# Appendix: Lorenz number of non-degenerate carriers

**Conventions.** The carriers are electrons of charge $-e$ with $e>0$, in one isotropic parabolic band in $d=1$, 2 or 3 dimensions. The energy $E$ is kinetic and starts at the band edge, $\mu$ is the chemical potential measured from the same edge, and $k$ is the Boltzmann constant. The wave number is called $q$. Reduced quantities are $x=E/kT$ and $\eta=\mu/kT$. All gradients and fields point along $y$ and are small enough for linear response. Scattering is elastic and described by a relaxation time $\tau(E)$. The Lorenz number is

$$L=\frac{\kappa}{\sigma T},$$

where $\sigma$ is the electrical conductivity at uniform temperature and $\kappa$ is the electronic thermal conductivity at zero electric current. In $d$ dimensions the currents are counted per unit cross-section of dimension $d-1$. This cross-section cancels in $L$, so $L$ has the same unit for a bulk crystal, a sheet and a wire.

## Problem 1. The transport distribution

Let $E=\hbar^2q^2/2m$, let $G$ be the degeneracy of each orbital state, and let $\tau=\tau_1(E/kT)^r$. Find the density of states $g(E)$ and the energy dependence of $\Sigma(E)=g\,\langle v_y^2\rangle\,\tau$, where the angle brackets denote the average over directions at fixed energy.

**Solution.** The states with wave number below $q$ fill a $d$-dimensional ball. Their number per unit volume is

$$\mathcal N=\frac{G}{(2\pi)^d}\,\frac{\pi^{d/2}q^d}{\Gamma(d/2+1)}
=\frac{G}{\Gamma(d/2+1)}\left(\frac{mE}{2\pi\hbar^2}\right)^{d/2}.$$

Differentiation with respect to $E$, together with $\Gamma(d/2+1)=(d/2)\,\Gamma(d/2)$, gives

$$g(E)=\frac{G}{\Gamma(d/2)}\left(\frac{m}{2\pi\hbar^2}\right)^{d/2}E^{d/2-1}.$$

The squared speed is $v^2=2E/m$. Isotropy divides it equally among the $d$ directions, so $\langle v_y^2\rangle=2E/(dm)$. The three factors of $\Sigma$ therefore carry the powers $d/2-1$, $1$ and $r$ of the energy, and

$$\Sigma(E)=C\,E^{s},\qquad s=r+\frac d2 .$$

The prefactor $C$ does not depend on energy. Dimension and scattering enter the energy dependence through the single exponent $s$.

## Problem 2. The two currents

A field $\mathcal E$, a gradient $\mu'=d\mu/dy$ and a gradient $T'=dT/dy$ act together. Solve the Boltzmann equation to first order and express the electric current density $J$ and the heat current density $J_Q$ by the integrals

$$K_n=\int_0^\infty \Sigma(E)\,(E-\mu)^n\left(-\frac{\partial f_0}{\partial E}\right)dE .$$

**Solution.** The local equilibrium distribution $f_0$ depends on $(E-\mu)/kT$. The chain rule gives

$$\frac{\partial f_0}{\partial y}=\left(-\frac{\partial f_0}{\partial E}\right)\left[\mu'+\frac{E-\mu}{T}\,T'\right].$$

The force $-e\mathcal E$ changes the energy of a carrier at the rate $-e\mathcal E v_y$. The steady-state Boltzmann equation is then

$$v_y\frac{\partial f_0}{\partial y}-e\mathcal E v_y\frac{\partial f_0}{\partial E}=-\frac{f-f_0}{\tau}.$$

With the electrochemical field $F=\mathcal E+\mu'/e$ its solution is

$$f-f_0=-\tau v_y\left(-\frac{\partial f_0}{\partial E}\right)\left[eF+\frac{E-\mu}{T}\,T'\right].$$

Each carrier transports the charge $-e$ and the heat $E-\mu$. The equilibrium part $f_0$ is even in $v_y$ and contributes to neither current. Multiplying $f-f_0$ by $v_y$ and by the transported quantity, and summing over the states, yields

$$J=e^2K_0F+\frac{e}{T}K_1T',\qquad
J_Q=-eK_1F-\frac{1}{T}K_2T'.$$

At uniform temperature $J=e^2K_0F$, hence $\sigma=e^2K_0$.

## Problem 3. The Lorenz number as a variance

Impose $J=0$ and show that $L$ measures the spread of the energies that carry the current.

**Solution.** Zero current requires

$$F=-\frac{K_1}{eTK_0}\,T' .$$

The factor in front of $T'$ is the Seebeck coefficient $S$, defined by $F=S\,T'$ at $J=0$. Inserting this field into $J_Q$ gives

$$J_Q=-\frac1T\left(K_2-\frac{K_1^2}{K_0}\right)T',\qquad
\kappa=\frac1T\left(K_2-\frac{K_1^2}{K_0}\right).$$

Division by $\sigma T$ leaves

$$L=\frac{1}{e^2T^2}\left[\frac{K_2}{K_0}-\left(\frac{K_1}{K_0}\right)^2\right].$$

Now define the normalised weight

$$w(x)=\frac{\Sigma\,(-\partial f_0/\partial x)}{\int_0^\infty\Sigma\,(-\partial f_0/\partial x)\,dx}$$

and let an overbar denote the mean with this weight. Then $K_1/K_0=kT(\bar x-\eta)$ and $K_2/K_0=(kT)^2\,\overline{(x-\eta)^2}$. A variance is unchanged when $x$ is shifted by the constant $\eta$, so

$$L=\left(\frac ke\right)^2\left(\overline{x^2}-\bar x^{\,2}\right),\qquad
S=-\frac ke\left(\bar x-\eta\right).$$

The Seebeck coefficient measures the mean of the transported energy and the Lorenz number measures its variance. This step has used neither Boltzmann statistics nor a power law for $\Sigma$.

## Problem 4. Boltzmann statistics

Evaluate the variance for $f_0=e^{\eta-x}$ and $\Sigma\propto E^s$.

**Solution.** Here $-\partial f_0/\partial x=e^{\eta}e^{-x}$, and the factor $e^\eta$ cancels in the normalised weight:

$$w(x)=\frac{x^s e^{-x}}{\Gamma(s+1)},\qquad s>-1 .$$

The condition on $s$ makes the integral converge at the band edge. The moments follow from $\Gamma(p+1)=p\,\Gamma(p)$:

$$\bar x=\frac{\Gamma(s+2)}{\Gamma(s+1)}=s+1,\qquad
\overline{x^2}=\frac{\Gamma(s+3)}{\Gamma(s+1)}=(s+2)(s+1).$$

The variance is $(s+1)(s+2)-(s+1)^2=s+1$. With $s=r+d/2$,

$$\boxed{\,L=\left(r+\frac d2+1\right)\left(\frac ke\right)^2\,}$$

for $r+d/2>-1$. The mass, the degeneracy, the carrier density and the magnitude $\tau_1$ have cancelled. At fixed $r$ and $d$ the result is independent of temperature. The same integrals give

$$S=-\frac ke\left(r+\frac d2+1-\eta\right),$$

which does depend on the carrier density through $\eta$.

## Problem 5. Three scattering laws in three dimensions

Find $r$ and $L$ in $d=3$ for (a) acoustic phonons with deformation-potential coupling, (b) a constant relaxation time and (c) ionised impurities.

**Solution.** (a) Take phonons of frequency $\omega=cQ$, where $Q$ is the phonon wave number and $c$ the sound velocity. Let $\hbar\omega$ be small compared with both $kT$ and the carrier energy. Scattering is then quasi-elastic and the phonon occupation is $kT/\hbar\omega$. The squared strain amplitude per phonon varies as $Q^2/\omega$. Its product with the occupation varies as $Q^2/\omega^2=1/c^2$, so the squared matrix element does not depend on $Q$. All final directions are equally likely, and the golden rule gives $1/\tau\propto g(E)\propto E^{1/2}$. Hence $r=-1/2$.

(b) A constant relaxation time means $r=0$.

(c) Let the impurities scatter independently with the Rutherford cross-section, and let $A/R$ be the magnitude of the Coulomb energy at distance $R$. Represent screening by a smallest scattering angle $\theta_0$ that does not depend on energy. A collision through the angle $\theta$ removes the fraction $1-\cos\theta$ of the forward momentum, so the transport cross-section is

$$\sigma_{\rm tr}=2\pi\left(\frac{A}{4E}\right)^2\int_{\theta_0}^{\pi}\frac{(1-\cos\theta)\sin\theta}{\sin^4(\theta/2)}\,d\theta .$$

With $1-\cos\theta=2\sin^2(\theta/2)$ the integrand becomes $4\cot(\theta/2)$, and the integral equals $8\ln[1/\sin(\theta_0/2)]$. Thus

$$\sigma_{\rm tr}=\pi\left(\frac AE\right)^2\ln\frac{1}{\sin(\theta_0/2)} .$$

For an impurity density $N_I$ the rate is $1/\tau=N_Iv\sigma_{\rm tr}\propto E^{1/2}E^{-2}=E^{-3/2}$. Hence $r=3/2$.

The formula of Problem 4 gives the following values.

| Scattering law | $r$ | $L/(k/e)^2$ | $L$ in V²/K² |
|---|---|---|---|
| acoustic phonons | $-1/2$ | 2 | 1.49 × 10⁻⁸ |
| constant $\tau$ | 0 | 5/2 | 1.86 × 10⁻⁸ |
| ionised impurities | $3/2$ | 4 | 2.97 × 10⁻⁸ |

A larger $r$ gives more weight to fast carriers and widens the distribution of transported energies. The variance, and with it $L$, grows accordingly.

## Problem 6. Relaxation time inverse to the density of states

Let $\tau(E)=a/g(E)$ with $a$ independent of energy. Find $L$ for $d=1$, 2 and 3, and explain why the dimension drops out.

**Solution.** Since $g\propto E^{d/2-1}$, the relaxation time has the exponent

$$r=1-\frac d2 .$$

It equals $1/2$ in a wire, 0 in a sheet and $-1/2$ in a bulk crystal. In each case $s=r+d/2=1$, and

$$L=2\left(\frac ke\right)^2 .$$

The transport distribution shows the reason directly:

$$\Sigma=g\,\frac{2E}{dm}\,\frac ag=\frac{2a}{dm}\,E .$$

The density of states supplies the carriers and also the final states into which they scatter. These two roles cancel, and the squared velocity remains. In one dimension $g$ diverges at the subband edge as $E^{-1/2}$, while $\Sigma$ vanishes there linearly.

The exponent must be taken for the dimension at hand. If the bulk value $r=-1/2$ were inserted together with $d=1$, the coefficient would be 1, half of the value that follows from $\tau=a/g$. A constant relaxation time in one dimension would give $3/2$.

## Problem 7. First correction from Fermi statistics

Keep $\Sigma\propto E$ from Problem 6, replace the Boltzmann factor by the Fermi function, and find $L$ to first order in $z=e^\eta$.

**Solution.** For $z<1$ the Fermi function can be expanded at every $x\ge0$:

$$f_0=\frac{1}{e^{x-\eta}+1}=ze^{-x}-z^2e^{-2x}+\dots$$

Its negative derivative is $ze^{-x}-2z^2e^{-2x}+\dots$. After division by the common factor $z$, the moments are

$$M_n=\int_0^\infty x^{n+1}\left(e^{-x}-2ze^{-2x}\right)dx=(n+1)!\left(1-\frac{z}{2^{n+1}}\right).$$

They read $M_0=1-z/2$, $M_1=2(1-z/4)$ and $M_2=6(1-z/8)$. To first order the ratios are

$$\frac{M_2}{M_0}=6+\frac94z,\qquad \left(\frac{M_1}{M_0}\right)^2=4+2z .$$

Their difference gives

$$L=\left(\frac ke\right)^2\left(2+\frac z4\right).$$

Pauli blocking thus raises the coefficient at this order, by the relative amount $z/8$. The Boltzmann value is recovered as $z\to0$.

The coefficient $L/(k/e)^2$ is plotted against $z$ for $\Sigma\propto E$, once with the full Fermi function and once to first order in $z$. Both curves rise from the Boltzmann value 2 with the same initial slope, and the full result then bends below the straight line. At $z=1$ it reaches 2.17, where the first-order formula gives 2.25.

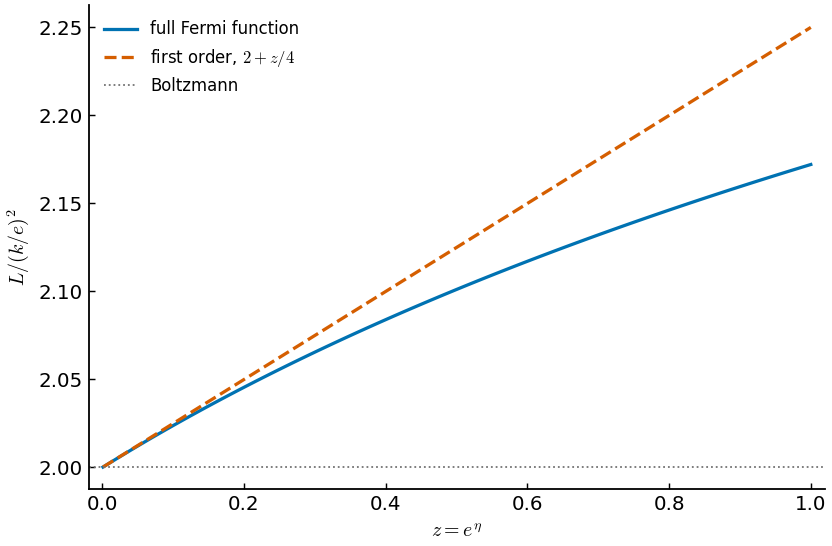

## Problem 8. A single-subband silicon nanowire

Consider a model of an n-type silicon nanowire at 300 K with a length of 10000 nm. One parabolic subband with twofold spin degeneracy carries all electrons. The assumed effective mass along the wire is 0.2 free-electron masses, and the assumed line density of electrons is $n=$ 5 × 10⁴ cm⁻¹. The relaxation time is inverse to the density of states, $\tau=\tau_1(E/kT)^{1/2}$, with an assumed $\tau_1=$ 5 × 10⁻¹⁴ s. The ends differ in temperature by 1 K and no electric current flows. Find the Lorenz number, the electronic thermal conductance and the heat flow.

**Solution.** *Statistics.* With $d=1$ and $G=2$, integration of $g(E)\,e^{\eta-x}$ over energy gives

$$n=N_1e^\eta,\qquad N_1=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{1/2}.$$

For the model wire $N_1=$ 2.08 × 10⁶ cm⁻¹. The ratio $z=n/N_1$ is 0.0241, and $\eta=$ −3.73. By Problem 7, Fermi statistics raises the Lorenz number by 0.30 percent to first order in $z$. This is below one percent, and the Boltzmann result is used from here on.

*Lorenz number.* The scattering law has $r=1/2$ and the wire has $d=1$. The general formula gives

$$L=\left(\frac12+\frac12+1\right)\left(\frac ke\right)^2=2\left(\frac ke\right)^2,$$

which equals 1.49 × 10⁻⁸ V²/K². This number follows from the scattering law and the parabolic subband, and is independent of the assumed mass, density and $\tau_1$ within Boltzmann statistics.

*Electrical conductance.* In one dimension $\sigma=e^2K_0$ is the conductance multiplied by the length. Written in the variable $x$, the density of states is $g\,dE=N_1x^{-1/2}dx/\sqrt\pi$, and the squared velocity is $2kTx/m$. Therefore

$$\sigma=e^2\,\frac{2N_1e^\eta\tau_1}{\sqrt\pi\,m}\int_0^\infty x^{-1/2}\,x\,x^{1/2}e^{-x}\,dx
=\frac{2e^2n\tau_1}{\sqrt\pi\,m},$$

because the integral equals $\Gamma(2)=1$. Division by the length gives a conductance $G_{\rm el}=$ 3.97 × 10⁻⁹ S.

*Diffusive transport.* The local Boltzmann equation requires a mean free path short compared with the wire. At energy $E$ the path is $v\tau=\tau_1(2kT/m)^{1/2}x$. Its mean with the weight $xe^{-x}$ is $2\tau_1(2kT/m)^{1/2}$, or 21.3 nm. This is less than one twentieth of the length.

*Heat flow.* The thermal conductance of the electrons is

$$G_{\rm th}=L\,T\,G_{\rm el},$$

which amounts to 1.77 × 10⁻¹⁴ W/K. The stated temperature difference drives an electronic heat flow of 1.77 × 10⁻¹⁴ W from the hot end to the cold end.

*The role of the open circuit.* Problem 4 gives the Seebeck coefficient

$$S=-\frac ke\,(2-\eta),$$

or −0.494 mV/K. The corresponding electrochemical field cancels the electric current and holds back part of the heat. If the ends were held at equal electrochemical potential instead, then $F=0$ and $J_Q=-K_2T'/T$. The ratio of this thermal conductivity to $\sigma T$ would be

$$\frac{K_2}{e^2T^2K_0}=\left(\frac ke\right)^2\left[2+(2-\eta)^2\right].$$

For the model wire this is 17.4 times the Lorenz number. The additional term is the square of the mean transported energy relative to $\mu$. The open circuit removes that term and leaves the variance, whose value is 2 for a relaxation time inverse to the density of states.